Heat of adsorption of an end-on diatomic from bond-order conservation

A diatomic molecule AB that stands on a metal atom through its end A has two bonds that involve A: the metal–A bond and the internal A–B bond. If these bonds share a fixed total bond order, the metal–A bond can form at the expense of the A–B bond alone. The heat of adsorption then follows from two energies: the depth Q₀ of a single metal–A bond and the energy D of the free A–B bond.

1. Premises and conventions

The derivation rests on five premises.

(a) A sits on top of one metal atom M and interacts with that metal atom alone. The metal atoms are held fixed.

(b) B points away from the surface and has no interaction with the metal.

(c) Each of the two bonds, M–A and A–B, has a Morse potential energy. Its depth and range are those of the bond when it is the sole bond of A.

(d) The total energy is the sum of the two bond energies.

(e) The bond orders of the two bonds, defined below, add up to one at every geometry considered.

Energies are potential energies per molecule, without zero-point or thermal contributions. The zero of energy is the state in which the metal, A and B are all far apart. Both Q₀ and D are positive well depths. The heat of adsorption Q_AB is counted positive when the adsorbed molecule lies lower in energy than the free molecule and the bare metal.

2. The energy of one bond as a function of its order

Let r be the M–A distance, r₀ its value at the bottom of the single-bond potential, and a > 0 the range parameter. The Morse energy is

V_MA(r) = −Q₀ {2 exp[−(r − r₀)/a] − exp[−2(r − r₀)/a]}.

Define the bond order of the M–A bond as

x = exp[−(r − r₀)/a].

Then the energy is a quadratic function of x:

V_MA = −Q₀ (2x − x²).   (1)

The order goes to 0 as the bond is broken, r → ∞, and equals 1 at r = r₀. Since dV_MA/dx = −2Q₀(1 − x), the bond taken alone has its minimum at x = 1, where V_MA = −Q₀.

The A–B bond is treated in the same way. With distance R, equilibrium distance R₀ in the free molecule and range parameter b > 0, its order is y = exp[−(R − R₀)/b], and its energy is

V_AB = −D (2y − y²).   (2)

The order is thus normalised to the isolated bond. The free molecule has y = 1 whether its bond is called single, double or triple in a valence-bond formula, and the strength of that bond is carried by D.

3. Conservation of bond order

Premise (e) reads

x + y = 1.   (3)

Both orders are exponentials and therefore positive, so equation (3) confines x to the interval 0 < x < 1. The ends of the interval are limits with a direct meaning. For x → 0 the molecule is far from the surface and has its free bond, y → 1. For x → 1 the atom B has been removed to infinity and A remains on top of the metal atom with its full single bond.

Equation (3) also links the two distances. As A approaches the metal, x rises, y falls, and the A–B distance R = R₀ − b ln(1 − x) grows. One variable is left to describe the system, and x is the convenient choice.

Insert y = 1 − x into equation (2). The bracket becomes

2(1 − x) − (1 − x)² = 2 − 2x − 1 + 2x − x² = 1 − x².

The total energy, by premise (d), is

E(x) = −Q₀(2x − x²) − D(1 − x²)
     = −D − 2Q₀x + (Q₀ + D)x².   (4)

The limits agree with the description above: E(0) = −D is the energy of the free molecule, and E(1) = −Q₀ is the energy of A on top of the metal with B far away.

4. The equilibrium bond order

The derivative of equation (4) is

dE/dx = −2Q₀ + 2(Q₀ + D)x.

It vanishes at

x* = Q₀/(Q₀ + D).   (5)

Because Q₀ and D are positive, x* lies between 0 and 1, as equation (3) requires. The second derivative, 2(Q₀ + D), is positive for every x, so this stationary point is the one minimum of E. The order left in the internal bond is

y* = 1 − x* = D/(Q₀ + D).

The total order is therefore divided in proportion to the two bond energies. Both bonds are longer than they would be alone. From the definitions of x and y,

r* − r₀ = −a ln x* = a ln(1 + D/Q₀),
R* − R₀ = −b ln y* = b ln(1 + Q₀/D).

For 0 < x < x* the derivative dE/dx is negative. The energy falls steadily as the molecule comes in from infinity along the path fixed by equation (3), so the model has no barrier to adsorption in this orientation.

5. The heat of adsorption

Completing the square in equation (4) gives

E(x) = −D − Q₀²/(Q₀ + D) + (Q₀ + D)(x − x*)².   (6)

To verify this, expand the last term: it equals (Q₀ + D)x² − 2Q₀x + Q₀²/(Q₀ + D), and its constant part cancels the second term of equation (6).

The heat of adsorption is the energy of the free molecule minus that of the adsorbed molecule:

Q_AB = E(0) − E(x*) = −D − E(x*).

Equation (6) at x = x* therefore gives

Q_AB = Q₀²/(Q₀ + D).   (7)

This is the required result. With equation (5) it can also be written Q_AB = x*Q₀: the molecule retains the fraction x* of the heat that atom A alone would release on the same top site.

6. The balance between the two bonds

Equation (7) is the difference between a gain and a cost. Forming the M–A bond to order x* releases

G = Q₀(2x* − x*²) = Q₀²(Q₀ + 2D)/(Q₀ + D)².

Reducing the A–B bond from order 1 to order 1 − x* costs

C = D − D(1 − x*²) = Dx*² = DQ₀²/(Q₀ + D)².

Their difference is

G − C = Q₀²(Q₀ + D)/(Q₀ + D)² = Q₀²/(Q₀ + D),

in agreement with equation (7).

A second check comes from the opposite end of the path. Removing B from the adsorbed molecule to infinity, with A left on the top site, requires

E(1) − E(x*) = −Q₀ + D + Q₀²/(Q₀ + D) = D²/(Q₀ + D).   (8)

Equation (8) is equation (7) with Q₀ and D exchanged. This is the symmetry that the premises demand, since M–A and A–B enter the energy in the same way.

7. How the two bond energies control the heat

Differentiate equation (7) with respect to D at fixed Q₀:

∂Q_AB/∂D = −Q₀²/(Q₀ + D)² = −x*².

A stronger internal bond lowers the heat of adsorption. The limits show the full range of this effect. For D → 0 the heat tends to Q₀, the on-top heat of the atom. For D much larger than Q₀ it approaches Q₀²/D, which tends to zero as D grows.

The same statement can be made as a criterion. Let f be a chosen fraction between 0 and 1. The condition Q_AB < fQ₀ is x* < f, which by equation (5) means

D > (1/f − 1)Q₀.

For f = 1/2 this is D > Q₀: the molecule keeps less than half of the atom's on-top heat as soon as its internal bond is stronger than the single metal–A bond. A large Q₀ thus does not by itself secure a large fraction Q_AB/Q₀; the ratio D/Q₀ decides it.

At fixed D, on the other hand,

∂Q_AB/∂Q₀ = Q₀(Q₀ + 2D)/(Q₀ + D)² = 1 − y*²,

which is positive. If the same premises are applied to the molecule standing on its other end, D is unchanged, and the end with the deeper single metal–atom bond gives the larger heat.

8. Obtaining Q₀ from the heat of the atom in a hollow

The depth Q₀ belongs to one metal–A bond. An atom in a hollow site touches several metal atoms, and its heat of adsorption must be converted before it is used in equation (7).

Let the bare atom A have n equivalent metal neighbours, with bond orders xᵢ, each bond obeying equation (1) with the same Q₀ and a. Assume again that the orders add up to one, Σxᵢ = 1. The energy is

E_A = −Q₀ Σ(2xᵢ − xᵢ²) = −Q₀(2 − Σxᵢ²).

The sum of squares follows from the identity

Σ(xᵢ − 1/n)² = Σxᵢ² − (2/n)Σxᵢ + n/n² = Σxᵢ² − 1/n.

The left side is not negative, so Σxᵢ² is at least 1/n, with equality when every xᵢ equals 1/n. This corresponds to n equal distances r₀ + a ln n. An atom on the axis of the hollow can take up these distances if they are not shorter than the lateral distance from the axis to the metal atoms, which is adopted as a further premise. The heat of adsorption of the atom is then

Q_A = Q₀(2 − 1/n).   (9)

For n = 1 equation (9) returns Q₀. For a threefold hollow it gives Q_A = 5Q₀/3, and hence Q₀ = 3Q_A/5. Using Q_A in place of Q₀ in equation (7) would count the contribution of three metal atoms for a molecule that is bound to one.

9. Numerical illustration: a model of NO bound through N on Pd(111)

Let A be N and B be O, with the molecule upright on top of one metal atom of a (111) surface. The two energies that enter are assumed parameters, so the results are those of the model and not measured properties of NO on palladium. The assumed heat of adsorption of the N atom in a threefold hollow is Q_A = 5.5 eV, and the assumed energy of the free N–O bond is D = 6.5 eV.

Step 1. Equation (9) with n = 3 gives the depth of a single metal–N bond:

Q₀ = 3Q_A/5 = 3.30 eV.

Step 2. Equation (5) gives the order of the metal–N bond in the adsorbed molecule:

x* = Q₀/(Q₀ + D) = 0.337.

The N–O bond keeps the order y* = 0.663.

Step 3. Equation (7) gives the heat of adsorption:

Q_NO = Q₀²/(Q₀ + D) = 1.11 eV per molecule, or 107 kJ/mol.

Step 4. The balance of section 6 confirms the value. The metal–N bond releases G = 1.85 eV, the weakening of the N–O bond costs C = 0.737 eV, and the difference is 1.11 eV.

The model molecule is held by less than a quarter of the heat assumed for the N atom in the hollow. Two causes combine: the top site offers one metal–N bond, which lowers the atomic heat from Q_A to Q₀, and the internal bond then reduces Q₀ by the factor x*.

To isolate the second cause, keep Q₀ and replace the internal bond by a weaker one of assumed energy 2.5 eV. Equation (7) then gives a heat of 1.88 eV. With the metal–A bond unchanged, the stronger internal bond of the NO model accounts for the whole reduction from this value to 1.11 eV.

How does the heat of adsorption change with the strength of the internal bond when the metal–A bond stays the same? The plot shows equation (7) as a function of D, with Q₀ held at 3.30 eV, and marks the two molecules compared above. The heat starts at the atom's on-top value Q₀ for D = 0 and falls steadily, less steeply as D grows.

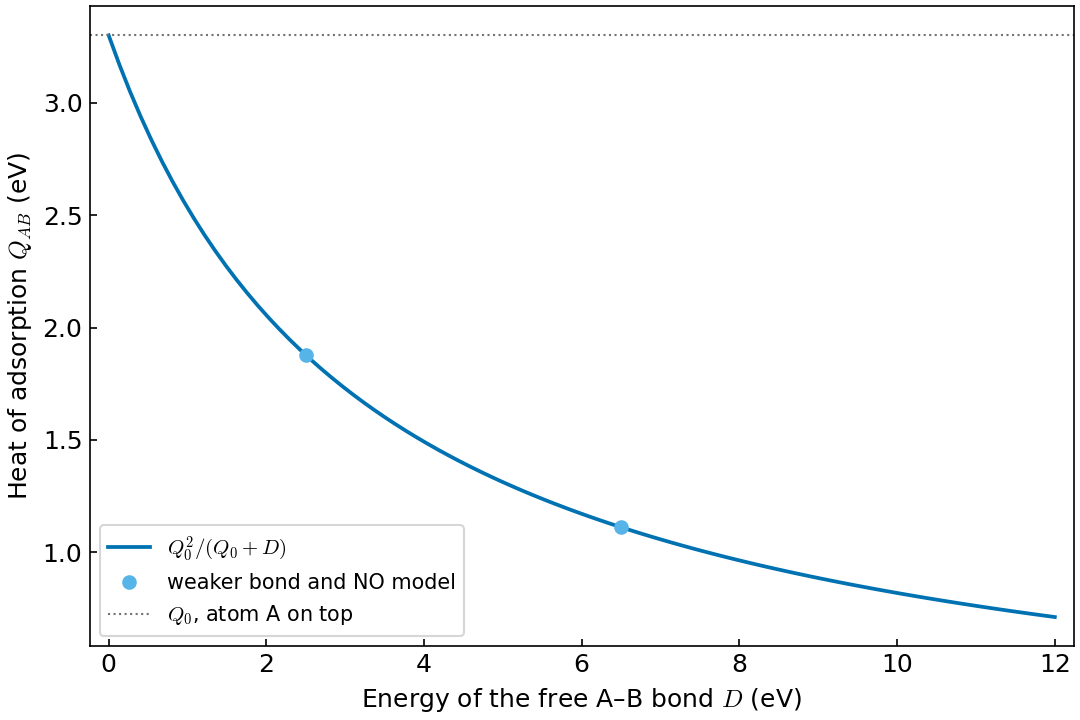

